We want to know whether an orbital error in the zeroth-order regular approximation (ZORA) can be cured by moving the zero of energy. The test case is the 1s level of Pt⁷⁷⁺, one electron around a point nucleus, for which Dirac and ZORA solutions are both known exactly. ZORA drops the level energy $E_D$ from the denominator of the Dirac kinetic factor, and the figure follows that omission into the orbital.

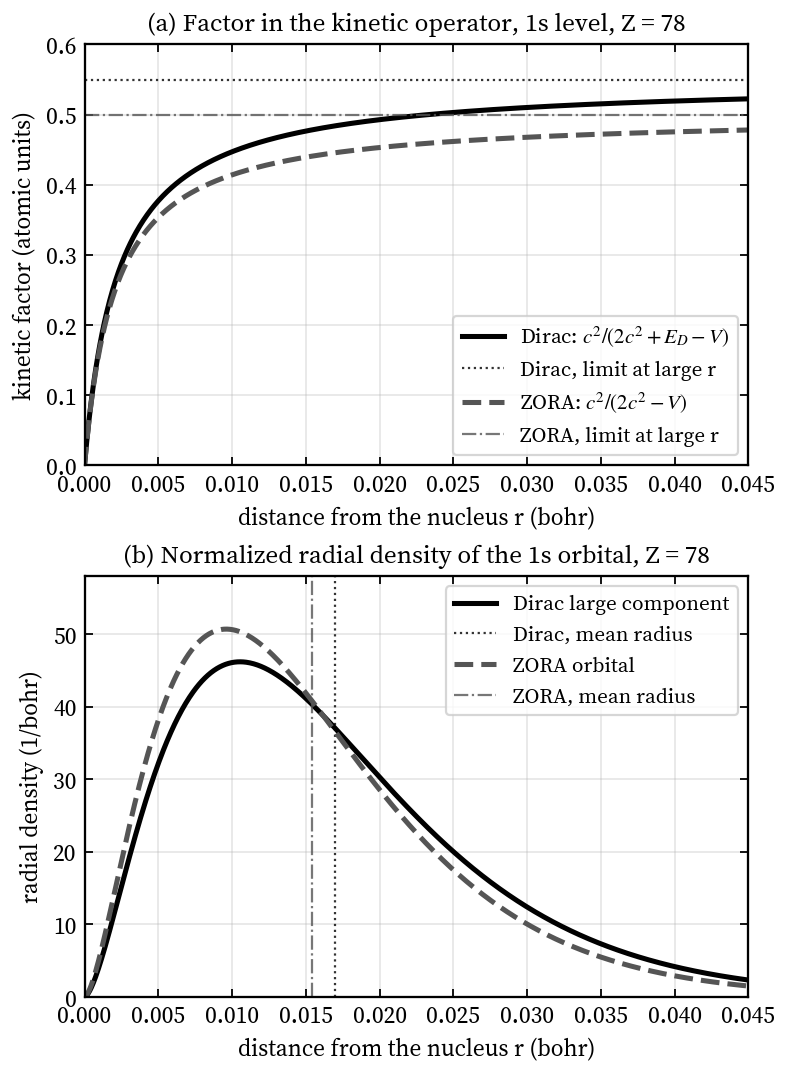

**What panel (a) adds: a ratio.** Near the nucleus the potential $V=-Z/r$ swamps $E_D$, and the curves merge. Farther out the dashed curve stays lower, so ZORA charges less kinetic energy for the same gradient. Divide the lower horizontal line by the upper one and keep the result, $\lambda$.

**What panel (b) adds: a length scale.** Cheaper gradients permit a tighter orbital. Divide the ZORA mean radius by the Dirac one: within reading accuracy, $\lambda$ returns. The peak heights give it too, in inverse order, as they must if the whole normalized profile is contracted by one factor.

**Next calculation.** Since the far limit of the kinetic factor sets the scale, move that limit. Add a constant $\Delta$ to $V$ everywhere in the ZORA equation, including the denominator, solve, and subtract $\Delta$ from the eigenvalue. The Dirac orbital cannot respond to such a shift. The ZORA orbital should, because coordinate scaling now gives

$$\lambda(\Delta)=\frac{2c^2+E_D}{2c^2-\Delta},\qquad E_Z=\frac{E_D}{\lambda(\Delta)},$$

with $2c^2=37558$ hartree and $E_D=-3339$ hartree for 1s.

1. **Reproduce the figure** at $\Delta=0$, by direct diagonalization.
2. **Go halfway**, to $\Delta=1669$ hartree. The mean-radius ratio should rise to 0.953. If the orbital does not move, $\Delta$ is missing from the denominator.
3. **Set $\Delta=3339$ hartree.** The dashed curve in (a) should land on the solid one, and the two profiles in (b) should coincide.
4. **Keep that $\Delta$ and solve for 2s**, whose Dirac energy is $-854$ hartree. This is the deciding run. The prediction is $\lambda=1.073$: an orbital that is now too wide, with an energy near $-796$ hartree. Without the shift, ZORA gives $-874$ hartree.

**Decision.** If step 4 comes out as predicted, the shift that repairs 1s turns a 2s error of 20 hartree too low into one of 58 hartree too high. We then give up the search for a common energy zero and put each level's own energy in the denominator, solving for it self-consistently.